\section*{Notes: Land\'e rule and biquadratic exchange in a Ni$^{2+}$ pair in MgO}

\subsection*{The problem}

Two Ni$^{2+}$ ions sit in MgO at the ends of a straight Ni--O--Ni bridge along a cube axis $z$. I treat each as a spin-1 centre and neglect anisotropy, so the nine lowest pair states form levels $E(S)$ with $S=0,1,2$. The following data are made up for this exercise and rounded as data are:

\begin{itemize}
\item $g_{21}=E(2)-E(1)=$ 41.47 meV and $g_{10}=E(1)-E(0)=$ 19.50 meV, each with a standard error $\sigma_g=$ 0.02 meV;
\item $\Delta=$ 6.0 eV with a standard error $\sigma_\Delta=$ 0.3 eV. This is the energy of the configurations with one electron moved from one ion to the other, measured from two local triplets, with the transfer amplitude set to zero.
\end{itemize}

I take the three errors as independent. I want the exchange constants $J$ and $L$, and then the two microscopic quantities behind them: the transfer amplitude $t$ and the energy $D$ of the local non-Hund singlet above the local triplet.

\subsection*{From levels to exchange constants}

My convention is
\begin{equation}
H_{\rm eff}=C+J\,\mathbf S_1\!\cdot\!\mathbf S_2+L\,(\mathbf S_1\!\cdot\!\mathbf S_2)^2 ,
\label{heff}
\end{equation}
with dimensionless spins, so $J>0$ is antiferromagnetic. Two spins 1 give each total spin $S$ once, and
\begin{equation}
\mathbf S_1\!\cdot\!\mathbf S_2=\tfrac12[S(S+1)-4]=-2,\,-1,\,1\qquad (S=0,1,2).
\end{equation}
These three values are distinct, so a quadratic polynomial in $\mathbf S_1\cdot\mathbf S_2$ reproduces any three levels. The levels are
\begin{equation}
E(0)=C-2J+4L,\quad E(1)=C-J+L,\quad E(2)=C+J+L .
\end{equation}
Hence $g_{21}=2J$ and $g_{10}=J-3L$, which I invert to
\begin{equation}
J=\frac{g_{21}}{2},\qquad L=\frac{g_{21}-2g_{10}}{6}=\frac{E(2)-3E(1)+2E(0)}{6}.
\label{JL}
\end{equation}
For $L=0$ this is the Land\'e rule $E(S)-E(S-1)=JS$, with intervals in the ratio 2:1. The departure from it, $g_{21}-2g_{10}=6L$, is 2.47 meV here.

Linear propagation through \eqref{JL} gives
\begin{equation}
\sigma_J=\frac{\sigma_g}{2},\qquad
\sigma_L=\sigma_g\sqrt{\frac1{36}+\frac19}=\frac{\sqrt5}{6}\,\sigma_g .
\end{equation}
The covariance is $\sigma_g^2/12$, because $g_{21}$ enters both constants; the correlation coefficient is $1/\sqrt5$. The results are

\begin{itemize}
\item $J=$ 20.735 $\pm$ 0.010 meV,
\item $L=$ 0.412 $\pm$ 0.007 meV.
\end{itemize}

The absolute error of $L$ is smaller than that of $J$, but its relative error is larger, since $L$ is a small difference of two intervals.

\subsection*{A microscopic model}

I give each ion two orbitals with two electrons: $a$ of type $3z^2-r^2$ and $b$ of type $x^2-y^2$. A quarter turn about $z$ reverses $b$ and leaves $a$ unchanged, so there is no transfer between $a$ and $b$. I set the $b$--$b$ transfer to zero and fold the oxygen bridge into one $a$--$a$ amplitude $t$. Interactions between the ions other than this transfer are dropped. Each $b$ orbital then keeps one electron.

The energy zero is two local triplets without transfer. Each local singlet costs $D>0$, and each ionic configuration ($a^2b$ on one ion, $b$ on the other) costs $\Delta>0$. The latter cost does not depend on how the two $b$ spins couple, because they sit on different ions.

Transfer acts on the singlet of the two $a$ electrons. It couples this singlet to the normalised even ionic combination with matrix element of magnitude $2t$. The projector on the $a$ singlet is $P_s=\frac14-\mathbf s_{a1}\cdot\mathbf s_{a2}$. Within local triplets $\mathbf s_{ai}=\mathbf S_i/2$, so
\begin{equation}
P\,P_s\,P=\tfrac14\,(1-\mathbf S_1\!\cdot\!\mathbf S_2)\,P ,
\label{proj}
\end{equation}
where $P$ projects on the nine model states. The weights are $\frac34,\frac12,0$ for $S=0,1,2$.

Second-order quasi-degenerate perturbation theory therefore gives
\begin{equation}
H^{(2)}_{\rm eff}=-\frac{4t^2}{\Delta}\,P\,P_s\,P=-\frac{t^2}{\Delta}\,(1-\mathbf S_1\!\cdot\!\mathbf S_2)\,P .
\end{equation}
So $J^{(2)}=t^2/\Delta$ and $L^{(2)}=0$: the Land\'e rule holds at this order.

\subsection*{The small CI problems}

The rest of the $a$-singlet weight belongs to states with local singlets. For $S=1$ it is $\frac12$, in one combination of triplet--singlet and singlet--triplet, at energy $D$. For $S=0$ it is $\frac14$, in the state with two local singlets, at energy $2D$. With phases chosen to make the couplings positive, the blocks are
\begin{equation}
H_1=\begin{pmatrix}0&0&\sqrt2\,t\\0&D&\sqrt2\,t\\ \sqrt2\,t&\sqrt2\,t&\Delta\end{pmatrix},\qquad
H_0=\begin{pmatrix}0&0&\sqrt3\,t\\0&2D&t\\ \sqrt3\,t&t&\Delta\end{pmatrix},
\label{blocks}
\end{equation}
and $E(2)=0$.

To see where $L$ comes from, I consider a block with coupling $\sqrt{c}\,t$ from the model state and $\sqrt{c'}\,t$ from the local excitation at energy $d$. Its fourth-order energy is
\begin{equation}
E^{(4)}=\frac{c^2t^4}{\Delta^3}-\frac{c\,c'\,t^4}{\Delta^2 d}.
\end{equation}
The first term is the renormalisation term, $-E^{(2)}$ times the ionic weight $ct^2/\Delta^2$. The second is the path model state--ionic--local singlets--ionic--model state. Inserting $(c,c',d)=(2,2,D)$ and $(3,1,2D)$,
\begin{equation}
E^{(4)}(1)=\frac{4t^4}{\Delta^3}-\frac{4t^4}{\Delta^2D},\qquad
E^{(4)}(0)=\frac{9t^4}{\Delta^3}-\frac{3t^4}{2\Delta^2D},
\end{equation}
and \eqref{JL} gives
\begin{equation}
L^{(4)}=\frac{t^4}{\Delta^3}+\frac{3t^4}{2\Delta^2D}.
\label{L4}
\end{equation}
Both terms are positive in this model. Dividing by the square of $J^{(2)}$ removes $t$:
\begin{equation}
\frac{L}{J^2}\simeq\frac1\Delta+\frac{3}{2D}.
\label{ratio}
\end{equation}
This is the useful combination for the inverse problem. Solving it for $D$ gives a first estimate of 1.90 eV.

\subsection*{Inversion without the series}

I can avoid the truncation. Let $x=g_{21}$ and $y=g_{21}+g_{10}$, so that $E(1)=-x$ and $E(0)=-y$. The determinants of the blocks \eqref{blocks} give
\begin{align}
x(x+D)(x+\Delta)&=2t^2(2x+D),\label{sec1}\\
y(y+2D)(y+\Delta)&=2t^2(2y+3D).\label{sec0}
\end{align}
Dividing \eqref{sec1} by $x(x+D)$ turns it into
\begin{equation}
x+\Delta-\frac{2t^2}{x}-\frac{2t^2}{x+D}=0 .
\end{equation}
For $t\neq0$ the left side rises monotonically from $-\infty$ to $+\infty$ on $x>0$. There is thus one level below zero, and it is the one that grows out of the model state. The same argument works for $y$.

Eliminating $t^2$ gives $F=0$ with
\begin{equation}
F=x(x+D)(x+\Delta)(2y+3D)-y(y+2D)(y+\Delta)(2x+D).
\label{F}
\end{equation}
With $A=x(x+\Delta)$ and $B=y(y+\Delta)$ this is a quadratic in $D$:
\begin{equation}
(3A-2B)D^2+[A(3x+2y)-B(4x+y)]D+2xy(A-B)=0 .
\label{quad}
\end{equation}
Since $y>x$, the last coefficient is negative. The first one, written with the exchange constants, is
\begin{equation}
3A-2B=6\left(\Delta L-J^2+6JL-3L^2\right).
\end{equation}
For my data it equals 0.0125 eV$^2$, which is positive. The product of the roots is then negative, and there is one positive $D$. Equation \eqref{sec1} supplies $t$, whose sign the levels leave open:
\begin{equation}
t^2=\tau\equiv\frac{x(x+D)(x+\Delta)}{2(2x+D)} .
\label{tau}
\end{equation}
I find $D=$ 1.79 eV and $|t|=$ 0.350 eV.

As a check I build the full problem from determinants: six states of the two $a$ electrons times four states of the $b$ spins, 24 in all. Diagonalising it with these parameters returns $g_{21}=$ 41.47 meV and $g_{10}=$ 19.50 meV.

\subsection*{How the errors carry through}

The condition $F=0$ must survive a small change of the data. Because $\delta x=\delta g_{21}$ and $\delta y=\delta g_{21}+\delta g_{10}$,
\begin{equation}
\delta D=-\frac{(F_x+F_y)\,\delta g_{21}+F_y\,\delta g_{10}+F_\Delta\,\delta\Delta}{F_D},
\label{dD}
\end{equation}
where subscripts denote partial derivatives. From \eqref{F} and \eqref{quad},
\begin{align}
F_x&=[3x^2+2(D+\Delta)x+D\Delta](2y+3D)-2y(y+2D)(y+\Delta),\nonumber\\
F_y&=2x(x+D)(x+\Delta)-[3y^2+2(2D+\Delta)y+2D\Delta](2x+D),\nonumber\\
F_\Delta&=x(x+D)(2y+3D)-y(y+2D)(2x+D),\nonumber\\
F_D&=2(3A-2B)D+A(3x+2y)-B(4x+y).
\end{align}
I write \eqref{dD} as $\delta D=\alpha_1\delta g_{21}+\alpha_2\delta g_{10}+\alpha_3\delta\Delta$. The coefficients are $\alpha_1=$ −805, $\alpha_2=$ 1820 and $\alpha_3=$ −0.0589. Independent errors then add as
\begin{equation}
\sigma_D^2=(\alpha_1^2+\alpha_2^2)\,\sigma_g^2+\alpha_3^2\,\sigma_\Delta^2 .
\end{equation}
The two intervals together contribute 0.040 eV and $\Delta$ contributes 0.018 eV.

The large $\alpha_1$ and $\alpha_2$ can be read from \eqref{ratio}. At fixed $J$ and $\Delta$ it gives
\begin{equation}
\frac{\delta D}{D}=-\left(1+\frac{2D}{3\Delta}\right)\frac{\delta L}{L}.
\end{equation}
The relative error of $L$ thus passes to $D$ with a factor above one, here 1.20.

The inferred $D$ climbs ever more steeply as $g_{10}$ grows towards the Land\'e value $g_{21}/2$, and the first estimate from \eqref{ratio} lies above the full inversion over the whole range shown. Both curves give $D$ against $g_{10}$, with $g_{21}=$ 41.47 meV and $\Delta=$ 6.0 eV held fixed; the vertical line marks the value of $g_{10}$ in my data.

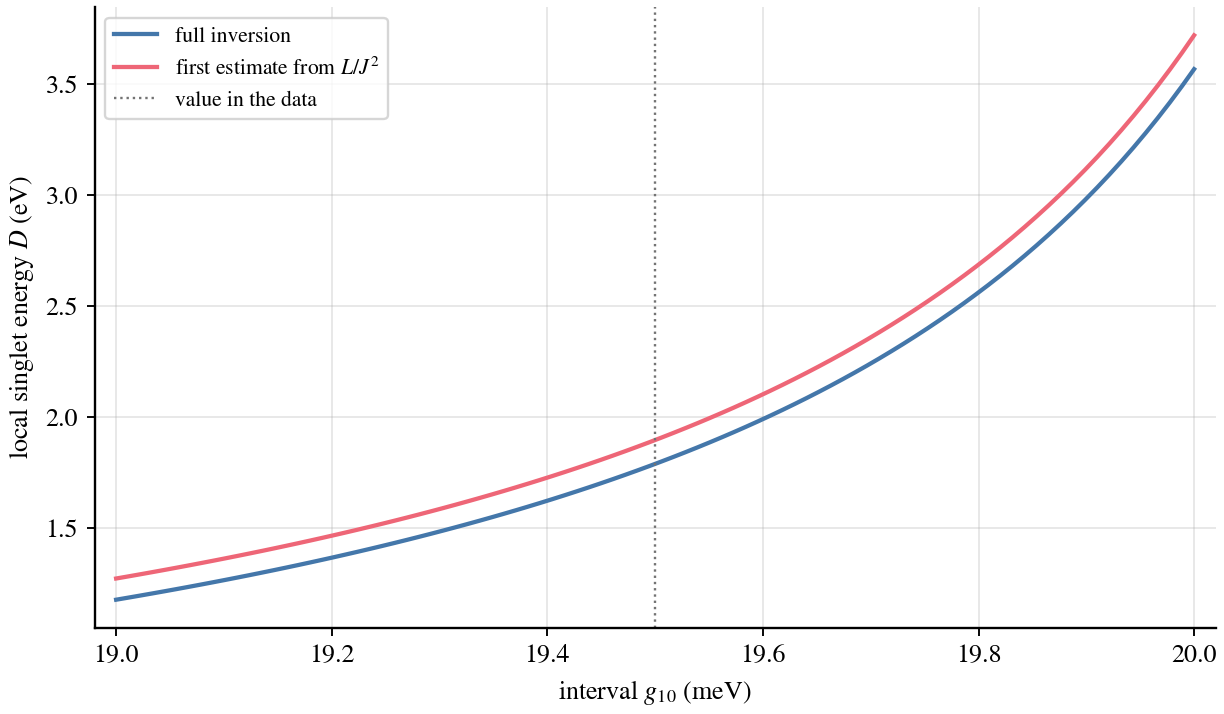

For the amplitude I differentiate \eqref{tau}:
\begin{equation}
2t\,\delta t=\tau_x\,\delta g_{21}+\tau_\Delta\,\delta\Delta+\tau_D\,\delta D,
\label{dt}
\end{equation}
with
\begin{align}
\tau_x&=\tau\left[\frac1x+\frac1{x+D}+\frac1{x+\Delta}-\frac2{2x+D}\right],\nonumber\\
\tau_\Delta&=\frac{\tau}{x+\Delta},\qquad \tau_D=\frac{x^2(x+\Delta)}{2(2x+D)^2}.
\end{align}
Here $\delta D$ is not an independent error. I insert \eqref{dD} first, collect the coefficients of $\delta g_{21}$, $\delta g_{10}$ and $\delta\Delta$, and then add the three contributions in quadrature. The part from $\Delta$ alone is 0.0087 eV, and the part from the intervals is 9.1 × 10⁻⁵ eV.

\subsection*{Result}

\begin{itemize}
\item $D=$ 1.79 $\pm$ 0.04 eV,
\item $|t|=$ 0.350 $\pm$ 0.009 eV.
\end{itemize}

The first estimate from \eqref{ratio} exceeds the $D$ of the full inversion by 0.11 eV, which is more than $\sigma_D$. With these data the truncated series would thus shift $D$ by more than the data errors do. The two errors have different main sources: that of $t$ comes mainly from $\Delta$, that of $D$ mainly from the intervals, through the small departure from the Land\'e rule. Both values belong to the two-orbital model and to the made-up data.